Spin-orbit scattering restores the paramagnetic critical field

A magnetic field acting on the electron spins turns singlet pairs partly into triplet pairs, and spin-orbit scattering damps the triplet part. The steps below derive both effects and combine them into the critical field of a thin superconducting layer in a parallel field. At each line marked "Predict", work out your answer before reading on.

1. Premises and conventions

P1. The metal has one spin-degenerate band. Its energy ξ is measured from the Fermi level, and its density of states N₀, per spin and per volume, is constant. The Fermi energy far exceeds every other energy in the problem.

P2. Pairing is of the weak-coupling BCS type, in the s-wave singlet channel, with coupling constant λ and no interaction in the triplet channel. The order parameter Δ is real and uniform. Frequency sums are cut off at an energy ωc far above the thermal energy, the gap, the Zeeman energy and the spin-orbit scattering energy.

P3. The field B points along x, in the plane of the layer, and z is the layer normal. The field acts through the Zeeman term hσx, where h = μB B, μB is the Bohr magneton, σ = (σx, σy, σz) are the Pauli matrices, and the electron's gyromagnetic factor is taken as 2. The coupling of the field to the orbital motion is left out.

P4. Nonmagnetic impurities of density ρ are placed at random and treated in the self-consistent Born approximation. One impurity scatters an electron from k′ to k with the amplitude

V = u₀ + i u₁ n·σ,   n = k̂ × k̂′,

where u₀ and u₁ are real and k̂, k̂′ are unit vectors. The reverse process has the amplitude V† = u₀ − i u₁ n·σ. Brackets ⟨ ⟩ denote the average over both directions. The axis n is taken to be distributed isotropically, as it is on a spherical Fermi surface: ⟨n⟩ = 0, products of different components average to zero, and each squared component averages to ⟨n²⟩/3.

P5. Ordinary scattering is much more frequent than spin-orbit scattering. We accordingly take the pair amplitude to be the same at every point of the Fermi surface and average its equation over directions.

P6. The critical field Bc is defined as the field below which the normal state is unstable against an infinitesimal Δ. It is the phase boundary when the transition is continuous.

The golden rule defines the two scattering times:

ħ/τ = 2πρN₀u₀²,   ħ/τₛₒ = 2πρN₀u₁²⟨n²⟩.   (1)

In this convention 1/τₛₒ counts every spin-orbit collision, whether or not it reverses the spin. We abbreviate Γ₀ = ħ/(2τ) and Γ₁ = ħ/(2τₛₒ). Matsubara frequencies are written as energies, ω = (2m + 1)πkBT, with m an integer and kB the Boltzmann constant. Until Section 5 we take ω > 0.

2. What the field does to a pair

A singlet pair joins a state to its time-reversed partner, so we first need the behaviour of each term under time reversal.

Predict: both n·σ and hσx contain the spin. Do both change sign?

Time reversal turns the process k′ → k into −k → −k′, which replaces n by (−k̂′) × (−k̂) = −n. It also replaces σ by −σ. The product n·σ is therefore unchanged, and so is V. The Zeeman term, with the applied field held fixed, changes sign.

Use a basis made of the two electron spin states and their time-reversed holes. The hole block of the Bogoliubov–de Gennes Hamiltonian H is then minus the time reverse of the electron block:

electron block:   ξ + V + hσx
hole block:   −ξ − V + hσx.

The off-diagonal blocks are Δ times the unit matrix. In this basis a pair amplitude proportional to the unit matrix is a singlet, and one proportional to a Pauli matrix is a triplet.

Leave out the impurities for a moment. At Δ = 0 the Green function (iω − H)⁻¹ has the electron and hole blocks

Gₑ = 1/(iW − ξ),   Gₕ = 1/(iW + ξ),   W = ω + ihσx.

To first order in Δ its off-diagonal block is F = Gₑ Δ Gₕ, and GₑGₕ = −1/(W² + ξ²). Both eigenvalues of W have a positive real part, so integration over ξ between symmetric infinite limits gives

∫Gₑ dξ = ∫Gₕ dξ = −iπ,   ∫GₑGₕ dξ = −π/W.   (2)

Define the pair amplitude as f = −(1/π)∫F dξ. Equation (2) then gives Wf = Δ, or

f = Δ(ω − ihσx)/(ω² + h²).   (3)

The field has lowered the singlet amplitude from Δ/ω to Δω/(ω² + h²) and has created a triplet amplitude proportional to σx. With impurities present we therefore try

f = fₛ + fₜσx,

a form that commutes with W.

3. What the impurities do to a pair

The first-order impurity term is a constant energy shift, which we absorb into the Fermi level. The second-order Born self-energy consists of two scattering amplitudes with a Green function between them, summed over intermediate states.

For the diagonal blocks, use VV† = u₀² + u₁²n² together with (1) and (2). In both blocks the self-energy is

−iπρN₀(u₀² + u₁²⟨n²⟩) = −i(Γ₀ + Γ₁).

The Green functions keep their form, with W replaced by ω + Γ₀ + Γ₁ + ihσx. The first integral in (2) does not depend on W, so this result is already self-consistent.

In the off-diagonal block, one amplitude comes from the electron block and is V, while the other comes from the hole block and is −V†. Between them stands ∫F dξ = −πf. The two minus signs cancel, and the self-energy πρN₀⟨V f V†⟩ is added to Δ. The relation Wf = Δ becomes

(ω + Γ₀ + Γ₁ + ihσx) f = Δ + πρN₀⟨V f V†⟩.   (4)

The Γ terms on the left describe pairs scattered out of a state. The last term on the right describes pairs scattered into it.

Predict: for which of the amplitudes fₛ and fₜ does scattering in cancel scattering out?

Multiply out the product:

V f V† = u₀² f + i u₀u₁[(n·σ)f − f(n·σ)] + u₁²(n·σ) f (n·σ).

The first term contributes Γ₀f to the right side of (4) and cancels the Γ₀f on the left. Ordinary scattering thus drops out for both amplitudes. The middle term is linear in n and averages to zero.

The last term distinguishes the two amplitudes. For the singlet, (n·σ)² = n², so it contributes Γ₁fₛ, and the cancellation is again complete. For the triplet, the anticommutation rule of the Pauli matrices gives

(n·σ) σx (n·σ) = 2nx(n·σ) − n²σx,

where nx is the x component of n. Write p = ⟨nx²⟩/⟨n²⟩. The average of this expression is (2p − 1)⟨n²⟩σx, so the term contributes (2p − 1)Γ₁fₜσx. No σy or σz appears, which confirms the trial form of f.

Scattering out minus scattering in leaves the triplet with a net damping energy

g = Γ₁ − (2p − 1)Γ₁ = (1 − p)ħ/τₛₒ.   (5)

The isotropic axis of P4 has p = 1/3, and so

g = 2ħ/(3τₛₒ).   (6)

If P4 is changed so that all momenta lie in the plane of the layer, n points along z, p = 0 and g = ħ/τₛₒ. Results written in terms of g hold for both cases. Results written in terms of τₛₒ use (6).

4. The pair kernel

Since σx² = 1, the Zeeman term in (4) is ihσx f = ihfₜ + ihfₛσx. Equating the coefficients of the unit matrix and of σx gives two coupled equations:

ωfₛ + ihfₜ = Δ,
(ω + g)fₜ + ihfₛ = 0.   (7)

The order parameter drives the singlet, the field couples singlet and triplet, and g damps the triplet.

Predict: eliminate fₜ. Does damping the triplet weaken the singlet or strengthen it?

The second equation gives fₜ = −ihfₛ/(ω + g). Inserting this in the first gives [ω + h²/(ω + g)]fₛ = Δ. Hence fₛ = K(ω)Δ, with the kernel

K(ω) = 1/[ω + h²/(ω + g)].   (8)

For h ≠ 0 the kernel grows with g, so damping the triplet strengthens the singlet. The field acts on fₛ through the term ihfₜ, and a larger g makes fₜ smaller.

Two special cases check (8). At g = 0 it returns the singlet part of (3). At h = 0 it gives K = 1/ω whatever the scattering times, so neither kind of scattering shifts the zero-field transition temperature Tc. This is Anderson's theorem for the present model.

5. The condition for the critical field

The BCS self-consistency condition is Δ = λπkBT Σ fₛ, summed over positive and negative frequencies. For negative ω the integrals (2) change sign, and the same steps give (7) with ω replaced by |ω| and h by −h. The kernel is even in h, so negative frequencies double the sum. From here on Σ runs over ω > 0, and a nonzero infinitesimal Δ requires

1/λ = 2πkBT Σ K(ω),   ω < ωc.   (9)

The normal state is unstable when the right side exceeds the left.

Predict: how can λ and ωc be traded for Tc?

Use the zero-field sum. For ωc ≫ kBT the asymptotic form of the harmonic series gives

2πkBT Σ 1/ω = ln[2e^γ ωc/(πkBT)],

where γ is Euler's constant. At T = Tc this equals 1/λ. The BCS gap Δ₀ of the pure metal at zero temperature and zero field obeys 1/λ = ln(2ωc/Δ₀). Comparing the two expressions for 1/λ gives

Δ₀ = πe^(−γ) kBTc.   (10)

Now subtract (9) from the zero-field sum at temperature T. The difference between that sum and 1/λ is ln(Tc/T), so

ln(Tc/T) = 2πkBT Σ [1/ω − K(ω)].   (11)

The summand falls as h²/ω³ at large ω, and by P2 we extend the sum to infinity. The right side of (11) is zero at h = 0 and rises steadily and without bound as h grows. For each T below Tc there is therefore one solution h = μB Bc, and the normal state is unstable at all smaller fields.

6. Doing the sum

Predict: written as a ratio of polynomials in ω, how many poles does K have, and what are the sum and product of their positions?

Clearing the inner fraction in (8) gives

K = (ω + g)/(ω² + gω + h²) = (ω + g)/[(ω + a)(ω + b)].

There are two poles, at −a and −b, with a + b = g and ab = h². Explicitly,

a = g/2 − √(g²/4 − h²),   b = g/2 + √(g²/4 − h²).

For h < g/2 both are real and positive. For h > g/2 they are complex conjugates, and the case h = g/2 follows by continuity. The residue at −a is (g − a)/(b − a) = b/(b − a), and the residue at −b is −a/(b − a). Therefore

K = [b/(ω + a) − a/(ω + b)]/(b − a).   (12)

Each pole can be summed with the series for the digamma function ψ, which states that the sum of 1/(m + 1/2) − 1/(m + 1/2 + y) over m = 0, 1, 2, … is ψ(1/2 + y) − ψ(1/2). Define

S(x) = 2πkBT Σ [1/ω − 1/(ω + x)] = ψ(1/2 + x/(2πkBT)) − ψ(1/2).   (13)

The two residues add up to 1, so the term 1/ω in (11) can be shared between the poles with the same weights. The result is

ln(Tc/T) = [b S(a) − a S(b)]/(b − a).   (14)

This is the equation of Maki and of Werthamer, Helfand and Hohenberg (WHH) for a field that acts on the spins alone. Within P1 to P6 it holds for any ratio of g to kBTc.

A second form of S will be useful. Insert ψ(1/2) = −γ − 2 ln 2 into (13) and use (10):

S(x) = ln(Tc/T) + ln(2x/Δ₀) + [ψ(1/2 + y) − ln y],   y = x/(2πkBT).   (15)

For y > 0 the square bracket is positive, and it tends to zero as y → ∞; both are standard properties of the digamma function. Thus S grows logarithmically at large x.

7. The strong-scattering limit

Predict: as g becomes large, which combination of h and g must stay fixed for the field to keep a finite effect in (8)?

It is h²/g. Call it α and let g → ∞ at fixed α. Expanding the square root gives a → α and b/g → 1. In (14) the weight of S(a) tends to 1. The weight of S(b) vanishes as α/g while S(b) grows as ln g, so their product tends to zero. What remains is

ln(Tc/T) = ψ(1/2 + α/(2πkBT)) − ψ(1/2),   (16)

with

α = h²/g = 3τₛₒ(μB B)²/(2ħ).   (17)

In the same limit the kernel (8) becomes 1/(ω + α). A kernel of this form, together with equation (16), defines an Abrikosov–Gor'kov pair breaker of strength α. The Zeeman field has become such a pair breaker, with a strength that is quadratic in B and proportional to τₛₒ.

We still have to find the condition under which the solution lies in this limit. Combining (15) and (16) gives

ln(2α/Δ₀) = −[ψ(1/2 + y) − ln y],   y = α/(2πkBT).   (18)

The right side is negative, so α does not exceed Δ₀/2 anywhere on the critical line. By (10), both α and kBT are then at most of order kBTc. The single condition g ≫ kBTc makes both of them small compared with g.

Predict: how does Bc vanish as T approaches Tc?

Near Tc the strength α is small. With ψ′(1/2) = π²/2, the right side of (16) becomes πα/(4kBTc), and the left side becomes 1 − T/Tc. Using (17),

(μB Bc)² = [8ħkBTc/(3πτₛₒ)] (1 − T/Tc).   (19)

The pair-breaking strength is linear in Tc − T, so the field vanishes as the square root of Tc − T.

8. Zero temperature and the Clogston value

Predict: use (18) to find the critical α at T = 0, and convert it to a field.

As T → 0 the variable y tends to infinity and the bracket in (18) vanishes. The critical strength is α = Δ₀/2, which means h² = gΔ₀/2. With (6),

μB Bc(0) = √(gΔ₀/2) = √[ħΔ₀/(3τₛₒ)].   (20)

The Clogston value is the field at which the normal and the uniform superconducting state have equal energy at T = 0 without spin-orbit scattering. In the normal state the two spin bands shift by ±h, and their populations differ by 2N₀h per volume. Integrating this difference over h gives an energy gain of N₀h². The singlet state stays unpolarised for h < Δ₀ and has the BCS condensation energy N₀Δ₀²/2. The two energies are equal at the field BP given by

μB BP = Δ₀/√2,   (21)

which does satisfy h < Δ₀. Dividing (20) by (21),

Bc(0)/BP = √(g/Δ₀) = √[2ħ/(3τₛₒΔ₀)].   (22)

Since Δ₀ is of order kBTc, the condition g ≫ kBTc makes this ratio large. Strong spin-orbit scattering raises the critical field above the Clogston value.

Predict: (21) comes from an energy balance and (20) from an instability. Could a discontinuous transition undo the comparison?

It could not. Below Bc the normal state is unstable, so it cannot be the state of lowest free energy there. A discontinuous transition would have to lie at or above Bc, and it would widen the superconducting range further.

9. The effect of a finite g

Predict: does the limiting equation (16) give a higher or a lower field than the full equation (14)?

For every ω > 0 we have h²/(ω + g) < h²/g, so the kernel (8) is larger than 1/(ω + α). At a given field the right side of (11) is therefore smaller with the full kernel, and a higher field is needed to satisfy the equation. Equation (16) gives a lower bound on Bc at every temperature below Tc. In particular, (22) shows that g > Δ₀ is sufficient for Bc(0) to exceed BP.

To find the size of the difference at T = 0, insert (15) into (14) and let T → 0. The square brackets vanish, and the terms ln(Tc/T) cancel because the weights add up to 1. This leaves

b ln(2a/Δ₀) = a ln(2b/Δ₀),   a + b = g,   h² = ab.   (23)

Introduce the small parameter ε = Δ₀/(2g). To lowest order a = Δ₀/2 and b = g, so that a/b = ε and 2b/Δ₀ = 1/ε. Putting these values into ln(2a/Δ₀) = (a/b) ln(2b/Δ₀) gives the next order:

a ≈ (Δ₀/2)[1 + ε ln(1/ε)],   b = g − a ≈ g(1 − ε).

Multiplying a by b and taking the square root,

μB Bc(0) ≈ √(gΔ₀/2) × [1 + (ε/2)(ln(1/ε) − 1)].   (24)

The relative correction to (20) is positive for small ε and vanishes as ε → 0.

10. Illustration: a model of intercalated TaS₂ in a parallel field

Represent the intercalated crystal by a stack of identical, electronically decoupled layers, each obeying P1 to P6, with the field in their plane. Take an assumed transition temperature Tc = 3 K and an assumed spin-orbit scattering time τₛₒ = 5 × 10⁻¹⁴ s. No value of τ is needed, because it cancelled in Section 3. All the numbers below belong to this model and are not measured properties of the compound.

The thermal energy is kBTc = 0.259 meV. Equation (10) gives Δ₀ = 0.456 meV, and (6) gives g = 8.78 meV. The ratio g/(kBTc) = 33.9 places the model in the strong-scattering range. From (21), the Clogston value is BP = 5.57 T.

Predict: with g/Δ₀ = 19.2, by what factor does Bc(0) exceed BP?

By (22) the factor is the square root of this ratio, 4.39. Equation (20) gives the Zeeman energy μB Bc(0) = 1.41 meV and the field

Bc(0) = 24.4 T.

The expansion parameter is ε = 0.0260, for which (24) estimates an upward correction of 3.4 percent. Solving (23) numerically gives 25.4 T, a correction of 4.0 percent. Solving (16) and (14) at finite temperatures gives the rest of the critical line:

T/Tc      Bc from (16), in T      Bc from (14), in T
0         24.4                    25.4
0.25      23.1                    24.1
0.5       19.7                    20.8
0.75      14.4                    15.3
0.9       9.21                    9.88

In every row the full equation gives the higher field, as Section 9 requires, and the excess is less than a tenth. Even at T/Tc = 0.9, the lower bound of 9.21 T on the model's critical field lies above its zero-temperature Clogston value of 5.57 T.

The full equation (14) gives a slightly higher field than the strong-scattering limit (16) along the whole critical line, plotted here against T/Tc for Tc = 3 K and g/(kBTc) = 33.9. Both curves level off at low temperature and fall to zero as the square root of Tc − T near the transition. They drop below the zero-temperature Clogston value BP, marked by the horizontal line, only close to Tc.

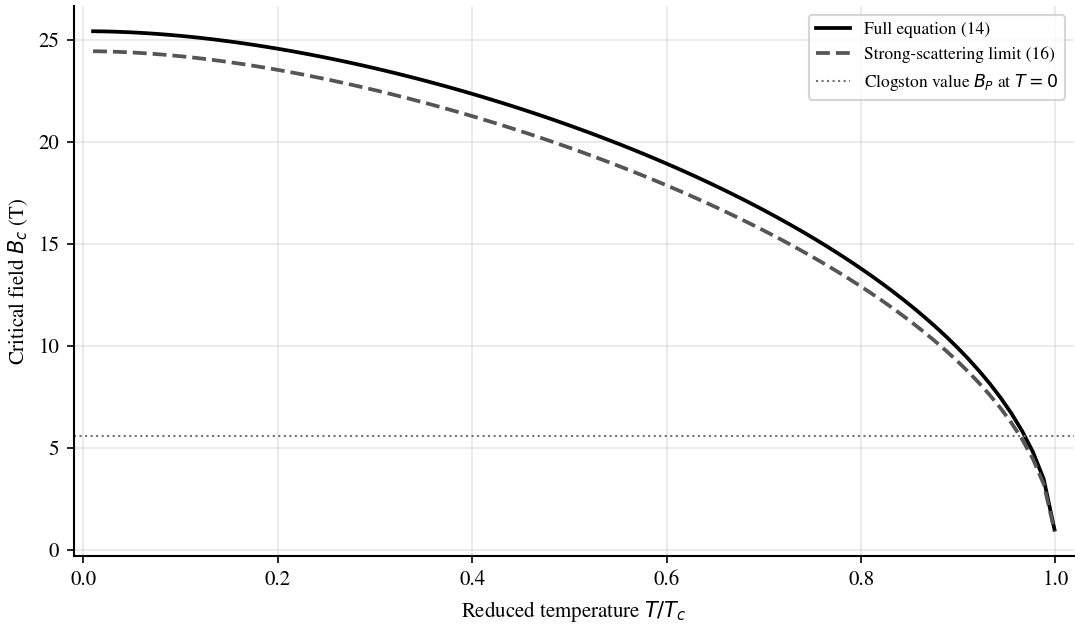

